Layer equivalence of vertical-gate and vertical-channel arrays

At a fixed number of bits per cell, a three-dimensional memory can gain bits per chip area by packing more cells into each layer or by stacking more layers. This guide derives the exchange rate between the two for a pair of array types. At each "Predict" line, stop and write down your answer before reading on.

1. The two arrays and the premises

Vertical-channel array. Horizontal gate planes are stacked, and vertical holes pass through all of them. Each hole holds a storage stack and a channel. Where a hole crosses a gate plane, the gate surrounds the channel and forms one cell. The hole centres form a hexagonal lattice, and p is the distance between nearest centres. N_vc is the number of gate planes that hold data cells.

Vertical-gate array. Horizontal channel strips run along y and are stacked in layers. Vertical gate columns stand in the trenches between neighbouring strips, and a storage stack lines both sidewalls of each strip. The strips repeat along x with pitch px, and the gate columns repeat along y with pitch py. N_vg is the number of channel layers that hold data cells.

The premises are these.

(a) Gate columns at the same y belong to one word line. The two gates facing a strip at that y therefore carry the same voltage, and the strip segment between them counts as one cell.
(b) Every strip in every layer can be selected separately, so different segments are different cells.
(c) Every cell in either array stores the same number of bits, b.
(d) All data layers of an array have the same lateral pattern, with vertical sidewalls.
(e) Slits, staircases, contacts and the edges of the array are left out of the area.

"Equivalent" means equal stored bits per unit of chip area. Note that the word "layer" means a gate plane in one array and a channel layer in the other. Select and dummy layers are not counted in either.

2. From a lattice to a density

Predict: if a lattice has one cell per tile of area S, how many cells lie in a large rectangle of area A?

The answer is A/S in the limit of a large rectangle. Here is the proof, which covers both arrays at once.

Let a₁ and a₂ be the two repeat vectors of the lattice. Any point of the plane can be written in one way as u a₁ + v a₂. Round u and v down to whole numbers m and n. This assigns the point to the lattice point m a₁ + n a₂. All points assigned to one lattice point fill a parallelogram with sides a₁ and a₂. These tiles cover the plane without overlap, and each has area

S = |a₁ₓ a₂ᵧ − a₁ᵧ a₂ₓ|.

Let d be the longer diagonal of the tile. No point of a tile is farther than d from its lattice point.

Now take a rectangle with sides X and Y, both larger than 2d, and let n be the number of lattice points in it.

Upper bound: the n tiles belonging to these points lie inside the rectangle enlarged by d on every side. Hence n S ≤ (X + 2d)(Y + 2d).

Lower bound: shrink the rectangle by d on every side. Each point of the smaller rectangle belongs to a lattice point at most d away, which lies in the original rectangle. The n tiles therefore cover the smaller rectangle, and n S ≥ (X − 2d)(Y − 2d).

Divide both bounds by A = XY:

(1 − 2d/X)(1 − 2d/Y) ≤ n S/A ≤ (1 + 2d/X)(1 + 2d/Y).

As X and Y grow, both outer expressions tend to 1. So n/A tends to 1/S, which is the areal density of cells in one layer.

3. The vertical-channel layer

Predict: is the tile of the hexagonal lattice larger or smaller than a square of side p?

Choose the repeat vectors

a₁ = (p, 0), a₂ = (p/2, √3 p/2).

First check that p is the nearest distance. The squared length of m a₁ + n a₂ is

p² [(m + n/2)² + 3n²/4] = p² (m² + mn + n²).

For whole numbers m and n that are not both zero, the left side shows that this is positive, and the right side shows that it is a whole number times p². Its smallest possible value is p², reached for m = 1, n = 0. The nearest distance is p, as the convention requires.

The tile area is

S_vc = p · (√3 p/2) − 0 · (p/2) = √3 p²/2.

Since √3/2 is less than 1, the tile is smaller than the square. With one cell per hole and gate plane, the density per layer is

D_vc = 1/S_vc = 2/(√3 p²).

A second route gives the same result. Holes in a row are p apart, and rows are √3 p/2 apart. The density is the product of 1/p and 2/(√3 p).

4. The vertical-gate layer

Predict: a strip has a gate on each side. Does each crossing of a strip and a word line contribute one cell or two?

It contributes one, by premise (a). The centres of the cells form a rectangular lattice with

a₁ = (px, 0), a₂ = (0, py).

The tile area is S_vg = px py, and the density per layer is

D_vg = 1/(px py).

The counting convention matters here. If the two sidewalls were addressed and stored separately, with b bits each, every tile would hold two cells and D_vg would double.

5. Equating the stored bits

Predict: the array with the smaller tile has more cells per layer. Will it need more layers or fewer?

By premise (d), densities add from layer to layer. The stored bits per unit area are

vertical gate: B_vg = b N_vg/(px py),
vertical channel: B_vc = 2 b N_vc/(√3 p²).

Set B_vg = B_vc. The factor b cancels by premise (c). Multiply by px py and divide by N_vc:

N_vg/N_vc = 2 px py/(√3 p²).

This is the layer equivalence. Call the right-hand side r. It is the ratio of tile areas, S_vg/S_vc, so the array with the smaller tile needs fewer layers.

It also helps to ask when the two layer counts are equal. Setting r = 1 and solving for the hole pitch gives

p₁ = √(2 px py/√3), and therefore r = (p₁/p)².

For p > p₁ the vertical-gate array needs fewer layers; for p < p₁ it needs more.

6. How small can px be?

The equivalence alone would let px shrink without limit. The cross-section of the cell sets a floor.

Predict: walk along x from the centre of one strip to the centre of the next. List everything you pass through. How many storage stacks are on your list?

You pass through half a channel, a storage stack, a gate, a second storage stack, and half of the next channel. Let w be the smallest usable channel width, g the smallest usable gate width, and t the smallest usable thickness of one storage stack. These parts lie side by side and do not overlap, so

px ≥ w/2 + t + g + t + w/2 = w + g + 2t.

Equality holds when each part has its smallest size and nothing else takes up room. The stack counts twice because the gate in a trench faces two strips, and each facing sidewall carries its own stack.

Inserting this floor into the equivalence gives a lower bound at fixed py and p:

N_vg/N_vc ≥ r_min = 2 (w + g + 2t) py/(√3 p²).

Predict: which lowers r_min more, thinning the stack by a small length δ or narrowing the channel by the same δ?

Thinning the stack lowers r_min by 4 py δ/(√3 p²). Narrowing the channel lowers it by 2 py δ/(√3 p²). The stack has twice the effect because it appears twice in the period.

7. Layers come in whole numbers

Predict: suppose all three pitches are whole numbers of nanometres. Can the two arrays match exactly?

They cannot. In that case q = px py/p² is a nonzero rational number, and r = 2q/√3 = 2√3 q/3. Since √3 is irrational, r is irrational. But N_vg/N_vc is a ratio of whole numbers and hence rational. The equality therefore fixes an exchange rate; the layer count r N_vc that follows from it must be rounded to obtain a design.

To store at least as many bits per area as a vertical-channel array with N_vc layers, the vertical-gate array needs N_vg ≥ r N_vc. The smallest suitable number is

N_vg = ⌈r N_vc⌉,

where ⌈ ⌉ means rounding up to a whole number. Rounding up adds less than one layer, so the relative surplus of bits,

N_vg/(r N_vc) − 1,

is less than 1/(r N_vc).

8. Two consequences

Slits. Relax premise (e) for a moment. Let slits leave a fraction η_vc of the area for cells in one array and η_vg in the other, with the pitches in the remaining area unchanged. The densities are multiplied by these fractions, and equating the bits gives

N_vg/N_vc = r η_vc/η_vg.

Predict: when does leaving out the slits do no harm to the ratio?

It does none when η_vc = η_vg. The slits need not be absent; they need to take the same fraction of both arrays. If they take more from the vertical-channel array, the vertical-gate array needs fewer layers than r N_vc.

Height. Let h_vg and h_vc be the vertical repeat distances of the layers. At equal bits per area, before rounding, the heights of the data layers have the ratio

H_vg/H_vc = r h_vg/h_vc.

The vertical-gate stack is the lower one when h_vg/h_vc < 1/r. A smaller layer count alone does not decide which stack is lower.

9. Numerical illustration

Take a vertical-gate array with px = 80 nm and py = 60 nm, and a vertical-channel array with hole pitch p = 150 nm and N_vc = 128 data layers. For the cross-section, use a model cell with an assumed channel width w = 20 nm, an assumed gate width g = 20 nm and an assumed stack thickness t = 18 nm.

Step 1, the floor for px. The parts need w + g + 2t = 76 nm. This is less than px, so the cell fits. Exchanging the two pitches would leave the product px py and the ratio r unchanged, but the strips would then repeat every 60 nm and the model cell would not fit.

Step 2, the tile areas. S_vg = px py = 4800 nm², and S_vc = √3 p²/2 = 19486 nm².

Predict: estimate the ratio of layer counts from these two areas before you read the next line.

Step 3, the exchange rate. r = S_vg/S_vc = 0.2463. The hole pitch that would give equal layer counts is p₁ = 74.4 nm, which is smaller than the given p. The vertical-gate array therefore needs fewer layers.

The hole pitch p is varied in the plot of the exchange rate r, with px = 80 nm and py = 60 nm held fixed. The curve falls as p grows and crosses r = 1 at p₁. To the left of the crossing the vertical-gate array needs more layers than the vertical-channel array, to the right fewer.

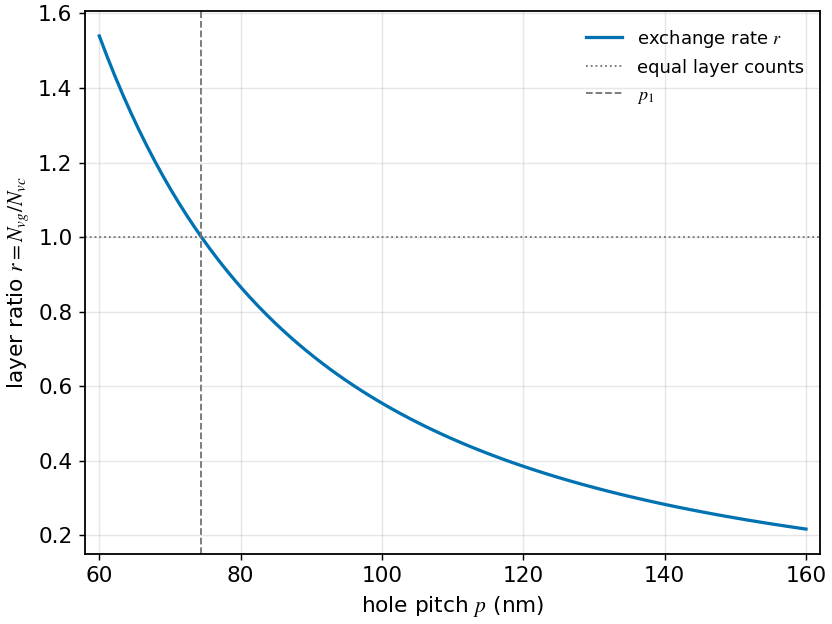

Step 4, a check by counting. Draw a disc of radius 60 p = 9000 nm centred on a cell in each lattice. It contains 13057 holes of the vertical-channel array and 53033 cells of one vertical-gate layer. Their ratio is 0.2462, which agrees with r to within one part in a hundred.

Step 5, whole layers. r N_vc = 31.53, which rounds up to N_vg = 32. The resulting cell densities, summed over all layers, are 0.00667 per nm² for the vertical-gate array and 0.00657 per nm² for the vertical-channel array. The surplus is 1.49 percent. With one layer fewer, the vertical-gate array would fall short.

Step 6, the limit of the model cell. If px shrank to its floor while py and p stayed fixed, the ratio would fall to r_min = 0.2340, and 30 vertical-gate layers would suffice.

Step 7, height. Before rounding, the vertical-gate stack is the lower one as long as its layer repeat distance is less than 1/r = 4.06 times that of the vertical-channel stack.